# Three levels of approximation for a one-electron ion: limits and scaling

## Premises and the two scales

A point nucleus of charge $Ze$ and mass $M$ binds one electron of mass $m$. The treatment is nonrelativistic, and the Coulomb attraction is the whole interaction. The zero of energy is the two particles at rest, infinitely far apart. With $k=Ze^2/4\pi\varepsilon_0$,

$$H=-\frac{\hbar^2}{2M}\nabla_R^2-\frac{\hbar^2}{2m}\nabla_{r_e}^2-\frac{k}{|\mathbf r_e-\mathbf R|}.$$

**Predict:** how many dimensionless parameters control the ground-state energy?

Suppose $\hbar^a m^b k^c$ is dimensionless. Length requires $2a+3c=0$ and time requires $a+2c=0$, so $a=c=0$; mass then gives $b=0$. Thus $\hbar,m,k$ fix one length and one energy,

$$a=\frac{\hbar^2}{mk}=\frac{a_0}{Z},\qquad \varepsilon=\frac{mk^2}{\hbar^2}=Z^2E_h,$$

and one parameter is left, $x=m/M$. Hence $E=Z^2E_h\,g(x)$. At fixed $x$, the charge produces a pure power law with no crossover: energies grow as $Z^2$ and lengths shrink as $1/Z$.

## Three versions of $g(x)$

**Clamped nucleus.** Dropping the nuclear kinetic energy gives the hydrogenic ground state $\phi\propto e^{-\rho}$, where $\rho=|\mathbf r_e-\mathbf R|/a$, and

$$g_{BO}=-\tfrac12.$$

**Adiabatic level.** Take the product $\chi(\mathbf R)\,\phi(\mathbf r_e-\mathbf R)$ and average over the electron. The term with $\int\phi\nabla_R\phi$ vanishes because $\phi$ is real and normalised at every $\mathbf R$. The diagonal correction $(\hbar^2/2M)\int|\nabla_R\phi|^2$ remains.

**Predict:** what is this correction, given that $\phi$ depends on $\mathbf r_e-\mathbf R$ alone?

Since $\nabla_R\phi=-\nabla_{r_e}\phi$, it equals $\langle p^2\rangle/2M$, which is $x$ times the electronic kinetic energy. The latter is $\varepsilon/2$ by the virial theorem. At zero nuclear momentum,

$$g_{ad}=-\tfrac12(1-x).$$

**Full solution.** At zero total momentum the wave function depends on $\mathbf r_e-\mathbf R$ alone, and both Laplacians act alike. In units of $a$ and $\varepsilon$,

$$h=-\frac{1+x}{2}\nabla^2-\frac1\rho .$$

For the normalised trial function proportional to $e^{-s\rho}$,

$$\langle h\rangle=\frac{1+x}{2}s^2-s=\frac{1+x}{2}\left(s-\frac1{1+x}\right)^2-\frac{1}{2(1+x)} .$$

**Predict:** which $s$ gives the adiabatic level, and which gives the full solution?

The clamped orbital has $s=1$ and returns $g_{ad}$. The minimum lies at $s=1/(1+x)$. Acting with $h$ on $e^{-s\rho}$ produces a $1/\rho$ term with coefficient $(1+x)s-1$, which vanishes at this $s$. The function is therefore a nodeless eigenfunction, hence the ground state:

$$g=-\frac{1}{2(1+x)} .$$

The non-adiabatic remainder is the energy gained when the orbital expands by the factor $1+x$:

$$g-g_{ad}=-\frac{x^2}{2(1+x)} .$$

For every $x>0$ it follows that $E_{BO}<E<E_{ad}$.

The adiabatic level climbs in a straight line and crosses the dissociation threshold at $x=1$, while the full energy bends away from it and stays negative. Plotted are the three versions of $g$ against $x$; in these scaled units the curves hold for every $Z$. Near $x=0$ the full energy follows the adiabatic line closely, and at larger $x$ it lies nearer to the clamped level.

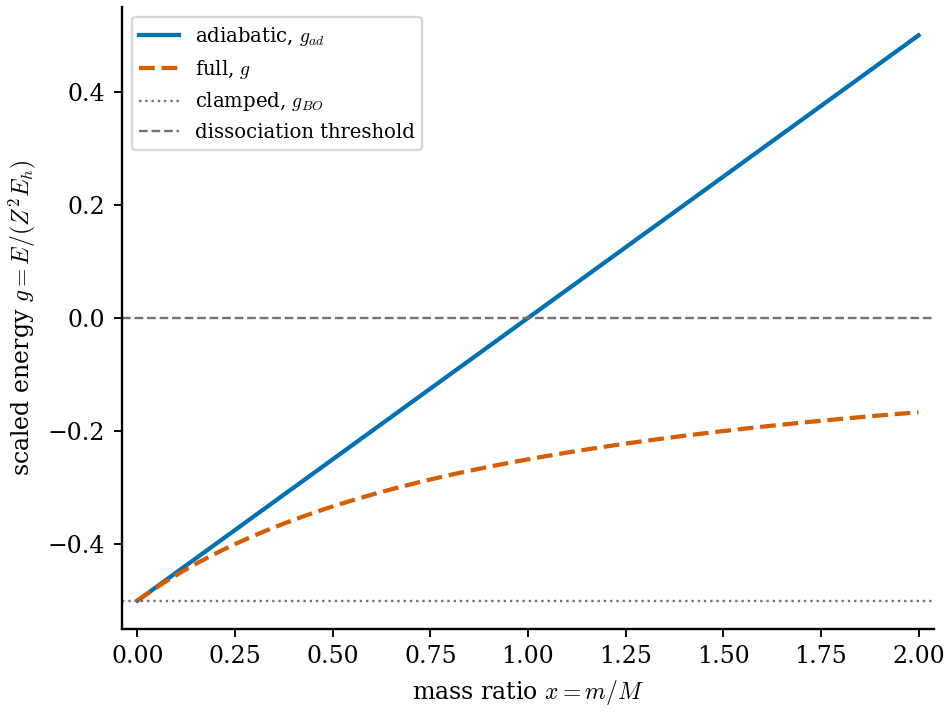

## Heavy and light nuclei

**Predict:** if $x$ is halved, by what factors do the relative errors of the two approximations fall?

Dividing by $|g|$ gives

$$\frac{g-g_{BO}}{|g|}=x,\qquad \frac{g_{ad}-g}{|g|}=x^2 .$$

The factors are 2 and 4. The leading corrections in the two limits are as follows.

| Quantity | $x\ll1$ | $x\gg1$ |
|---|---|---|
| $g$ | $-\frac12+\frac x2-\frac{x^2}{2}$ | $-\frac1{2x}+\frac1{2x^2}$ |
| $g-g_{BO}$ | $\frac x2$ | $\frac12-\frac1{2x}$ |
| $g-g_{ad}$ | $-\frac{x^2}{2}$ | $-\frac x2+\frac12$ |

For $x\gg1$ the energy tends to $-Mk^2/2\hbar^2$: the lighter particle, now the nucleus, sets the scale. The full energy is symmetric under $m\leftrightarrow M$, so clamping the electron instead gives $-1/(2x)$, with relative error $1/x$.

## Where the crossovers lie

**Energy.** At $x=1$ three things coincide:

- The errors of $E_{BO}$ and $E_{ad}$ are equal in size. Below this point $E_{ad}$ is closer to $E$; above it $E_{BO}$ is.
- $E_{ad}$ reaches zero, while $g=-\frac14$. For $x>1$ the adiabatic level lies above the dissociation threshold although the ion is bound.
- Clamping either particle gives the same error.

**Wave function.** The squared overlap of the clamped and full ground states is

$$S^2=\left[\frac{4(1+x)}{(2+x)^2}\right]^3=\left[1-\frac{x^2}{(2+x)^2}\right]^3 .$$

**Predict:** does the weight outside the clamped ground state start at order $x$ or $x^2$?

It starts as $1-S^2\simeq\frac34x^2$. In the other limit $S^2\simeq64/x^3$. The overlap reaches one half at

$$x_{1/2}=\frac{2q}{1-q},\qquad q=\sqrt{1-2^{-1/3}},$$

which is 1.66. The wave function thus has its crossover at a larger $x$ than the energy.

**Tolerance.** For a permitted relative error $\tau<1$, the clamped level suffices when $M\ge m/\tau$ and the adiabatic level when $M\ge m/\sqrt\tau$. With $\tau=$ 10⁻⁶, these thresholds are 1.00 × 10⁶ and 1000 electron masses.

## When the mass grows with the charge

Now let $M=\beta Z$ and define $b=m/\beta$, so that $x=b/Z$. In hartree, the diagonal correction and the remainder become

$$D=\frac{bZ}{2},\qquad N=-\frac{b^2}{2(1+b/Z)} .$$

**Predict:** how does the remainder scale for $Z\gg b$?

It approaches the constant $-b^2/2$, with leading correction $+b^3/(2Z)$, while $D$ grows linearly. For $Z\ll b$, with $Z$ treated as continuous, $N\simeq-bZ/2+Z^2/2$. The crossover is $Z=b$. For an assumed $\beta$ of 2 amu per unit charge, $b=$ 2.74 × 10⁻⁴, so every integer $Z\ge1$ lies above the crossover. The plateau is then −0.00102 meV.

## Numbers for Li²⁺

Take $Z=3$ and a given lithium-7 atomic mass of 7.016 amu. The nuclear mass is set to this value minus three electron masses, with the mass equivalent of electronic binding omitted. Then $M/m=$ 12786.4 and $x=$ 7.82 × 10⁻⁵.

**Predict:** which approximation meets the tolerance $\tau$ above?

The clamped level has relative error $x$, which exceeds $\tau$. The adiabatic level has relative error $x^2=$ 6.12 × 10⁻⁹, which is below $\tau$ and meets it.

| Level | Energy in hartree |
|---|---|
| Clamped, $E_{BO}$ | -4.500000000 |
| Full, $E$ | -4.499648091 |
| Adiabatic, $E_{ad}$ | -4.499648063 |

The diagonal correction is 9.58 meV and the non-adiabatic remainder is −7.49 × 10⁻⁴ meV. The weight outside the clamped ground state, from its leading term, is 4.59 × 10⁻⁹.

**Last prediction:** keep $Z=3$ and double $M$. What happens to the two corrections?

The diagonal correction, proportional to $x$, is halved. The remainder, proportional to $x^2/(1+x)$, falls by the factor $4(1+x/2)/(1+x)$, which tends to 4 as $x\to0$.